\section*{Diffusion-limited bandwidth of a field-free collection layer}

\subsection*{Result}

A field-free layer of thickness $d$ lies between a reflecting back surface at $x=0$ and a collecting plane at $x=d$. Minority carriers with diffusion coefficient $D$ are generated at the back surface and move by diffusion. If the generation rate is modulated at angular frequency $\omega$, the ratio of the collected current amplitude to the generated current amplitude is
\begin{equation}
H(\omega)=\operatorname{sech}\!\left(d\sqrt{\frac{i\omega}{D}}\right).
\label{eq:H}
\end{equation}
Its magnitude decreases steadily with $\omega$ and has fallen from 1 to $1/\sqrt2$ at
\begin{equation}
\omega_c=\Omega_c\,\frac{D}{d^2},\qquad \Omega_c=2.43,
\label{eq:wc}
\end{equation}
where $\Omega_c$ is the positive root of
\begin{equation}
\cosh\sqrt{2\Omega}+\cos\sqrt{2\Omega}=4 .
\label{eq:root}
\end{equation}
The arrival time of a carrier at the collecting plane has the mean and variance
\begin{equation}
\bar t=\frac{d^2}{2D},\qquad \sigma_t^2=\frac{d^4}{6D^2}.
\label{eq:moments}
\end{equation}
Hence $\omega_c\bar t=\Omega_c/2=1.22$. The bandwidth is larger than the reciprocal of the mean arrival time.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The problem is one-dimensional. The density of photogenerated minority carriers is $n(x,t)$, and their particle flux towards increasing $x$ is $J(x,t)$.
\item The layer has no electric field, and $D$ is uniform and independent of $n$. The flux is therefore $J=-D\,\partial n/\partial x$.
\item There is no recombination in the layer or at its back surface.
\item Carriers are generated in a sheet at the back surface, at a rate $G(t)$ per unit area. No carrier passes through that surface.
\item The plane $x=d$ removes every carrier that reaches it, so $n(d,t)=0$. The signal current per unit area has the magnitude $eJ(d,t)$, where $e$ is the elementary charge. Transit beyond this plane and the response of the readout circuit add no delay.
\item Harmonic quantities are real parts of complex amplitudes times $e^{+i\omega t}$, with $\omega>0$. A delay then appears as a negative phase. Bandwidth means the angular frequency at which $|H|=1/\sqrt2$, that is, $|H|^2=1/2$.
\end{enumerate}

\subsection*{Proof of the frequency response}

\paragraph{The boundary-value problem.}
Conservation of carriers inside the layer reads $\partial n/\partial t=-\partial J/\partial x$. With premise 2 it becomes
\begin{equation}
\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2},\qquad 0<x<d .
\label{eq:diff}
\end{equation}
Carrier balance in a vanishingly thin slice that contains the generating sheet gives the condition at the back. Nothing leaves through the surface, and the slice stores no carriers in the limit of zero thickness, so the whole generation rate enters the layer:
\begin{equation}
-D\left.\frac{\partial n}{\partial x}\right|_{x=0}=G(t),\qquad n(d,t)=0 .
\label{eq:bc}
\end{equation}

\paragraph{Separation of the modulated part.}
Let $G(t)=G_0+\operatorname{Re}(G_1e^{i\omega t})$ with $G_0\ge|G_1|$, so that the generation rate is never negative. Equations \eqref{eq:diff} and \eqref{eq:bc} are linear. The density is therefore the sum of a steady part and a modulated part $\operatorname{Re}[N(x)e^{i\omega t}]$, once transients have decayed. They do decay: the difference of two solutions with the same $G(t)$ obeys the problem with $G=0$, whose modes are
\begin{equation}
\cos(k_mx)\,e^{-Dk_m^2t},\qquad k_m=\frac{(2m+1)\pi}{2d},\qquad m=0,1,2,\dots
\label{eq:modes}
\end{equation}
Each mode has zero slope at $x=0$, vanishes at $x=d$ and decays in time.

\paragraph{Solution for the amplitude.}
The modulated part satisfies
\begin{equation}
N''=\kappa^2N,\qquad \kappa=\sqrt{\frac{i\omega}{D}}=(1+i)\sqrt{\frac{\omega}{2D}} .
\end{equation}
The solutions that vanish at $x=d$ are $N=A\sinh[\kappa(d-x)]$. Their flux is
\begin{equation}
-DN'(x)=D\kappa A\cosh[\kappa(d-x)] .
\label{eq:flux}
\end{equation}
At $x=0$ this flux equals $G_1$, which fixes $A$:
\begin{equation}
N(x)=\frac{G_1}{D\kappa}\,\frac{\sinh[\kappa(d-x)]}{\cosh(\kappa d)} .
\end{equation}
At $x=d$ the hyperbolic cosine in \eqref{eq:flux} is 1, and the collected flux is $D\kappa A=G_1/\cosh(\kappa d)$. Multiplying the generated and the collected flux by $e$ leaves their ratio unchanged. That ratio is \eqref{eq:H}.

\subsection*{Proof of the bandwidth}

\paragraph{Magnitude.}
Put $a=d\sqrt{\omega/(2D)}$, so that $\kappa d=a+ia$. The addition theorem gives
\begin{equation}
\cosh(a+ia)=\cosh a\cos a+i\sinh a\sin a .
\label{eq:add}
\end{equation}
The squared magnitude is $\cosh^2a\cos^2a+\sinh^2a\sin^2a$. Write $C=\cosh2a$ and $c=\cos2a$. The double-argument formulas turn the sum into
\begin{equation}
\frac{(C+1)(1+c)+(C-1)(1-c)}{4}=\frac{C+c}{2} .
\end{equation}
With $\Omega=\omega d^2/D$ one has $2a=\sqrt{2\Omega}$, and therefore
\begin{equation}
|H|^2=\frac{2}{\cosh\sqrt{2\Omega}+\cos\sqrt{2\Omega}} .
\label{eq:mag}
\end{equation}

\paragraph{One crossing.}
Let $u=\sqrt{2\Omega}$ and $g(u)=\cosh u+\cos u$. Its derivative is $\sinh u-\sin u$. For $u>0$ one has $\sinh u>u>\sin u$, so $g$ increases from $g(0)=2$ without bound. The magnitude in \eqref{eq:mag} accordingly decreases from 1 towards zero and takes each value between them once. Setting $|H|^2=1/2$ gives $g(u)=4$, which is \eqref{eq:root}. Its numerical solution is $u_c=2.21$, and $\Omega_c=u_c^2/2$ gives the coefficient in \eqref{eq:wc}.

\paragraph{Bounds on the coefficient.}
Adding the power series of $\cosh u$ and $\cos u$ cancels the terms in $u^2,u^6,\dots$ and leaves
\begin{equation}
g(u)=2+\frac{u^4}{12}+\dots
\end{equation}
with positive terms throughout. At the root, $u_c^4/12<2$, and since $u_c^4=4\Omega_c^2$, this means $\Omega_c<\sqrt6$. For a lower bound, take $u=2$, which corresponds to $\Omega=2$. There $g=3.35$, which is below 4, so the crossing lies at a larger frequency. Together,
\begin{equation}
2<\Omega_c<\sqrt6 .
\label{eq:bounds}
\end{equation}

\paragraph{Phase and high frequencies.}
By \eqref{eq:add}, the phase lag of the collected current is
\begin{equation}
\varphi=\arctan(\tanh a\,\tan a),\qquad 0<a<\frac{\pi}{2} .
\label{eq:phase}
\end{equation}
The bound $\Omega_c<\sqrt6$ places $a_c=\sqrt{\Omega_c/2}$ inside this interval. As $a\to\infty$, the term $\cosh2a$ in \eqref{eq:mag} grows as $e^{2a}/2$ while $\cos2a$ stays bounded, so
\begin{equation}
|H|\to2e^{-a}=2\exp\!\left(-d\sqrt{\frac{\omega}{2D}}\right)
\end{equation}
in the sense that the ratio of the two sides tends to 1. The fall is exponential in $\sqrt\omega$.

\subsection*{Proof of the arrival-time moments}

\paragraph{Mean from the stored charge.}
Let $S(t)$ be the probability that a carrier generated at time zero is still in the layer at time $t$. The arrival-time density is $f(t)=-dS/dt$, with $S(0)=1$. Integration by parts gives
\begin{equation}
\bar t=\int_0^\infty t f(t)\,dt=\int_0^\infty S(t)\,dt ,
\label{eq:meanS}
\end{equation}
where the boundary term vanishes because $S$ decays exponentially, as the modes \eqref{eq:modes} do.

Under steady generation $G_0$, the carriers present now are those generated a time $t$ ago that have survived. Their number per unit area is $G_0\int_0^\infty S\,dt=G_0\bar t$. The same number follows from the steady density. Equation \eqref{eq:diff} makes this density linear in $x$, and \eqref{eq:bc} fixes it as $n=G_0(d-x)/D$. Hence
\begin{equation}
G_0\bar t=\int_0^d\frac{G_0(d-x)}{D}\,dx=\frac{G_0d^2}{2D},
\end{equation}
which is the mean in \eqref{eq:moments}.

\paragraph{Variance from the transfer function.}
For a generation pulse $G(t)=\delta(t)$ into an empty layer, the Laplace transform of \eqref{eq:diff} and \eqref{eq:bc} is the previous boundary-value problem with $i\omega$ replaced by $s$. Therefore
\begin{equation}
\int_0^\infty f(t)e^{-st}\,dt=\operatorname{sech}\!\left(d\sqrt{\frac{s}{D}}\right).
\label{eq:laplace}
\end{equation}
The exponential decay of $f$ at long times allows the left side to be expanded about $s=0$ as $1-s\bar t+s^2\overline{t^2}/2-\dots$. With $z=d\sqrt{s/D}$ the right side is
\begin{equation}
\operatorname{sech}z=1-\frac{z^2}{2}+\frac{5z^4}{24}-\dots
\end{equation}
The terms linear in $s$ reproduce $\bar t=d^2/(2D)$. The quadratic terms give $\overline{t^2}=5d^4/(12D^2)$. Subtracting $\bar t^2=d^4/(4D^2)$ leaves $\sigma_t^2=d^4/(6D^2)$, which completes \eqref{eq:moments}.

\paragraph{Decay of the stored charge.}
The survival probability also has an explicit form. The pulse places one carrier at $x=0$. Expanding this initial density in the modes \eqref{eq:modes}, whose squared norm is $d/2$, gives
\begin{equation}
n(x,t)=\frac{2}{d}\sum_{m=0}^{\infty}\cos(k_mx)\,e^{-Dk_m^2t},\qquad t>0 .
\end{equation}
Integration over the layer, with $\sin(k_md)=(-1)^m$, yields
\begin{equation}
S(t)=\frac4\pi\sum_{m=0}^{\infty}\frac{(-1)^m}{2m+1}\,
\exp\!\left[-\frac{(2m+1)^2\pi^2Dt}{4d^2}\right].
\label{eq:S}
\end{equation}
The terms alternate in sign and decrease in size, so every partial sum lies between zero and the first term. The first term is integrable over time, and the series may be integrated term by term:
\begin{equation}
\bar t=\frac{16d^2}{\pi^3D}\sum_{m=0}^{\infty}\frac{(-1)^m}{(2m+1)^3}
=\frac{16d^2}{\pi^3D}\,\frac{\pi^3}{32}=\frac{d^2}{2D},
\end{equation}
in agreement with the stored-charge argument.

\subsection*{Relation between bandwidth and mean arrival time}

A single-pole response with the same mean delay is $1/(1+i\omega\bar t)$. Its magnitude reaches $1/\sqrt2$ at $\omega=1/\bar t=2D/d^2$, where its phase lag is $\pi/4$. By \eqref{eq:bounds}, the diffusion layer has the larger bandwidth, by the factor $\Omega_c/2$. Both $\omega_c$ and $1/\bar t$ scale as $D/d^2$: at fixed $D$, halving the thickness multiplies each by four.

Compared with the single-pole response of the same mean delay, the diffusion layer passes more of the modulation at low frequencies and less at high frequencies. The figure shows both magnitudes against $\omega d^2/D$, a scale on which the curves hold for any $d$ and $D$. The diffusion curve crosses $1/\sqrt2$ at 2.43, beyond the single-pole value of 2, and drops below the single-pole curve at about 14.

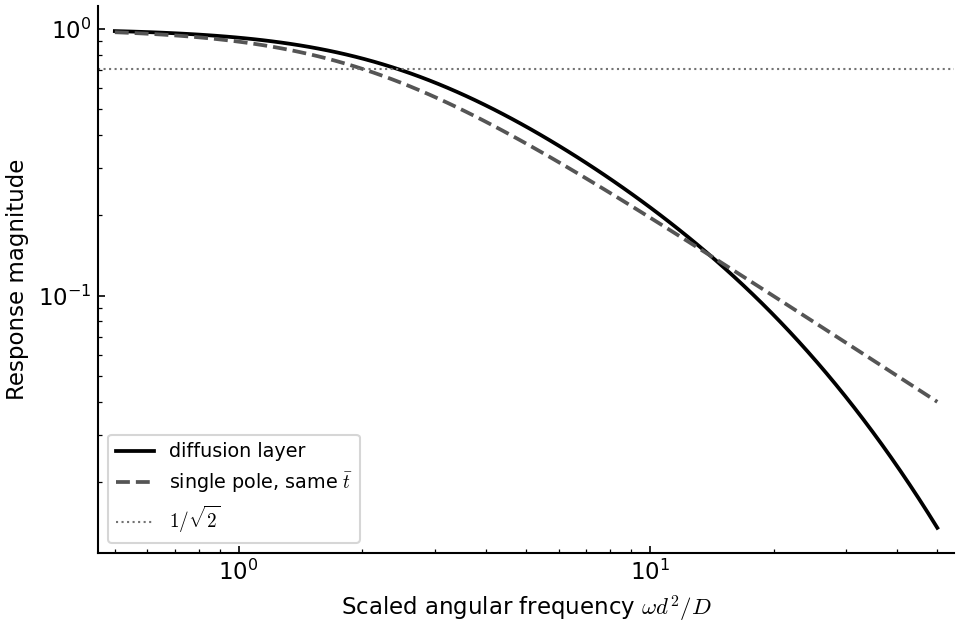

\subsection*{Numerical illustration}

Consider a model p-type silicon layer with $d=5$ µm at $T=200$ K that satisfies the premises above. The minority electrons have an assumed mobility $\mu=2000$ cm$^2$/(V s). For nondegenerate carriers the Einstein relation gives
\begin{equation}
D=\frac{\mu k_BT}{e}=34.5\ \mathrm{cm^2/s},
\end{equation}
where $k_B$ is the Boltzmann constant. The mean arrival time and its standard deviation are
\begin{equation}
\bar t=\frac{d^2}{2D}=3.63\ \mathrm{ns},\qquad
\sigma_t=\frac{d^2}{\sqrt6\,D}=2.96\ \mathrm{ns}.
\end{equation}
The bandwidth, expressed as an ordinary frequency, is
\begin{equation}
f_c=\frac{\omega_c}{2\pi}=\frac{\Omega_cD}{2\pi d^2}=53.4\ \mathrm{MHz}.
\end{equation}
At $f_c$, \eqref{eq:phase} gives a phase lag of 57.8 degrees. The single-pole response with the same $\bar t$ would have a bandwidth of 43.9 MHz. These values belong to the model layer with the assumed mobility.